# Recovering stage charge and read noise from a time-delay-integration gain

## Premises and conventions

I treat an Earth-imaging line scanner, a silicon CCD whose charge packets move in step with the image. A packet collects charge in $M$ stages and is read once. My model rests on these premises:

- Every selected stage adds a Poisson-distributed charge with mean signal $S$ and mean dark charge $D$. The charges of different stages are independent, and unselected stages add none.
- The scene is uniform and steady, and the time per stage is the same for every choice of $M$.
- Transfer is complete and noiseless, and no packet saturates.
- The readout adds independent noise of zero mean and standard deviation $r$, once per packet.

All charges are counted in electrons. The mean dark level is subtracted as a known constant, so it leaves the net signal but its fluctuations stay. By SNR I mean the mean net signal of one output value divided by its standard deviation.

## The problem

The data below are made for this exercise and rounded as readings would be. The scanner runs once with a single stage and once with $M=$ 64 stages.

| Reading | Value (electrons) | Standard uncertainty (electrons) |
|---|---:|---:|
| Mean net signal $N$, all $M$ stages | 1278 | 3 |
| Output standard deviation $\sigma_1$, one stage | 25.5 | 0.1 |
| Output standard deviation $\sigma_M$, all $M$ stages | 46.4 | 0.2 |

I take the errors of the three readings as independent. I want $S$, $D$ and $r$ with their uncertainties, and then the SNR gain to expect with 16 stages.

## Forward model

Means add over the stages, and so do the variances of independent charges. A Poisson variance equals its mean, hence

$$N=MS,\qquad \sigma_M^2=M(S+D)+r^2,$$

$$\mathrm{SNR}_M=\frac{MS}{\sqrt{M(S+D)+r^2}}.$$

I write $A=S+D$ and $q=r^2/A$. The gain over one stage is then

$$G_M=\frac{\mathrm{SNR}_M}{\mathrm{SNR}_1}=\frac{M\sigma_1}{\sigma_M}=M\sqrt{\frac{1+q}{M+q}}.$$

Its logarithmic slope is

$$\frac{d\ln G_M}{d\ln q}=\frac{q(M-1)}{2(1+q)(M+q)},$$

which is positive for $M>1$ and $q>0$. The gain therefore rises from $\sqrt M$ at $q=0$, the shot-noise limit, to $M$ as $q\to\infty$, the read-noise limit. The second limit needs $q\gg M$: read noise must dominate the full sum, not just the single stage.

## What the readings can determine

Suppose I had the two SNR values alone. Replacing $S$ by $cS$, $A$ by $c^2A$ and $r$ by $cr$ changes neither of them. They leave the scale $c$ free, and the reading $N$ fixes it.

With $N$ included, the equations are linear in $S$, $D$ and $r^2$. Subtracting the one-stage variance from the $M$-stage variance removes $r^2$:

$$S=\frac NM,\qquad A=\frac{\sigma_M^2-\sigma_1^2}{M-1},\qquad D=A-S.$$

Putting $A$ back into $\sigma_1^2=A+r^2$ gives

$$r^2=\frac{M\sigma_1^2-\sigma_M^2}{M-1}.$$

Before I insert numbers, I check that the data admit a solution. The condition $r^2\ge0$ is the same as $G_M\ge\sqrt M$, and $A\ge0$ is the same as $G_M\le M$. The readings give $\mathrm{SNR}_1=$ 0.783 and $\mathrm{SNR}_M=$ 27.5, so $G_M=$ 35.17. This lies between $\sqrt M=$ 8 and $M=$ 64. The stricter condition $D\ge0$ requires $A\ge S$, and it holds as well: $A=$ 23.85 electrons against $S=$ 19.97 electrons.

## Carrying the errors through

I write $u(\cdot)$ for a standard uncertainty and keep first-order terms. For a variance, $u(\sigma^2)=2\sigma\,u(\sigma)$. The exact change for a shift $u$ is $2\sigma u+u^2$, so the dropped part is a fraction $u/(2\sigma)$ of the retained one. For $\sigma_M$ this is 0.22 %.

The signal inherits $u(S)=u(N)/M$. Differentiating the other two solutions gives

$$u^2(D)=\left[\frac{2\sigma_M u(\sigma_M)}{M-1}\right]^2+\left[\frac{2\sigma_1u(\sigma_1)}{M-1}\right]^2+\left[\frac{u(N)}{M}\right]^2,$$

$$u^2(r)=\left[\frac{M\sigma_1u(\sigma_1)}{(M-1)r}\right]^2+\left[\frac{\sigma_Mu(\sigma_M)}{(M-1)r}\right]^2.$$

The separate contributions, in electrons, are:

| Source | To $u(D)$ | To $u(r)$ |
|---|---:|---:|
| $\sigma_M$ | 0.29 | 0.0059 |
| $\sigma_1$ | 0.081 | 0.10 |
| $N$ | 0.047 | 0 |

The many-stage noise reading sets most of the error in $D$, and the one-stage noise reading sets most of the error in $r$. To sharpen the dark charge I would first repeat the run with all stages.

The errors of $D$ and $r$ are linked, because both use the same two variances. Their covariance follows from the product of the sensitivities:

$$\mathrm{cov}(D,r^2)=-\frac{M\,u^2(\sigma_1^2)+u^2(\sigma_M^2)}{(M-1)^2}.$$

The correlation coefficient is −0.32. The negative sign says that an overestimate of read noise tends to go with an underestimate of dark charge.

## Inferred parameters

| Parameter | Estimate (electrons) | Standard uncertainty (electrons) |
|---|---:|---:|
| Signal per stage $S$ | 19.97 | 0.05 |
| Dark charge per stage $D$ | 3.88 | 0.31 |
| Read noise $r$ | 25.03 | 0.10 |

The dark charge has the largest relative uncertainty, 8.0 %, compared with 0.23 % for the signal and 0.41 % for the read noise. It is a small difference between $A$ and $S$, so it keeps their absolute errors while its own value is smaller.

## Reading the gain backwards

The gain alone fixes $q$. Solving its square for $q$ gives

$$q=\frac{M(G_M^2-M)}{M^2-G_M^2}.$$

The data yield $q=$ 26.26. Since $1<q<M$, read noise supplies most of the variance at one stage, while the Poisson noise of signal and dark charge supplies most of it after all $M$ stages. The scanner crosses from one regime to the other within its own column of stages.

The reading $N$ cancels from the gain, so

$$\left[\frac{u(G_M)}{G_M}\right]^2=\left[\frac{u(\sigma_1)}{\sigma_1}\right]^2+\left[\frac{u(\sigma_M)}{\sigma_M}\right]^2.$$

A relative gain error reaches $q$ multiplied by the inverse of the logarithmic slope,

$$\kappa=\frac{2(1+q)(M+q)}{q(M-1)}=\frac{2}{M-1}\left(M+1+q+\frac Mq\right).$$

The sum $q+M/q$ is smallest at $q=\sqrt M$, where $\kappa=2(\sqrt M+1)/(\sqrt M-1)=$ 2.57. It grows without bound toward both limits of the gain, so a gain close to $\sqrt M$ or to $M$ says little about the relative value of $q$. Here $\kappa=$ 2.97, and $u(q)=$ 0.46.

## Prediction for fewer stages

For $K=$ 16 stages I use the same $q$:

$$G_K=K\sqrt{\frac{1+q}{K+q}},\qquad \frac{u(G_K)}{G_K}=\frac{q(K-1)}{2(1+q)(K+q)}\,\frac{u(q)}{q}.$$

This gives $G_K=$ 12.85 with a standard uncertainty of 0.04. No separate covariance term is needed, because $q$ already combines the correlated estimates of $A$ and $r^2$. The predicted relative error, 0.30 %, is smaller than the 0.58 % of the measured gain from which $q$ was inferred.

Carrying the inferred $q$ over to other stage counts gives the plotted gain $G_K$ against $K$, with $q$ held at 26.26 and the limits $K$ and $\sqrt K$ for comparison. The gain first follows the read-noise limit closely, then falls increasingly below it as the summed Poisson variance catches up with the read variance; the two are equal at the marked $K=q$.

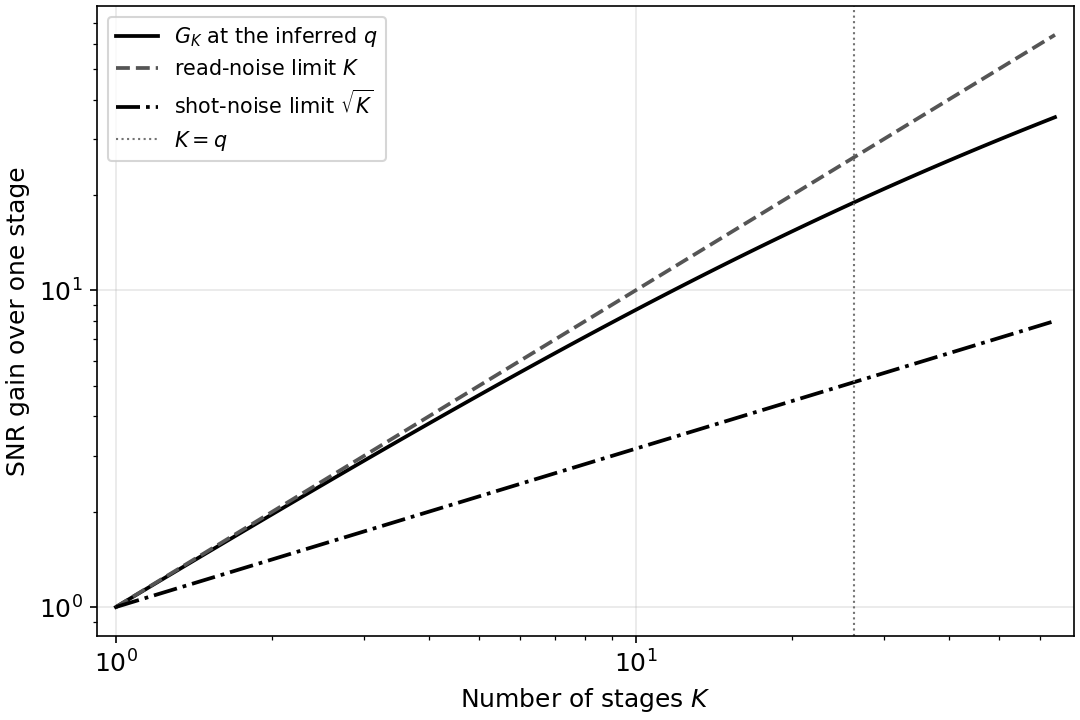

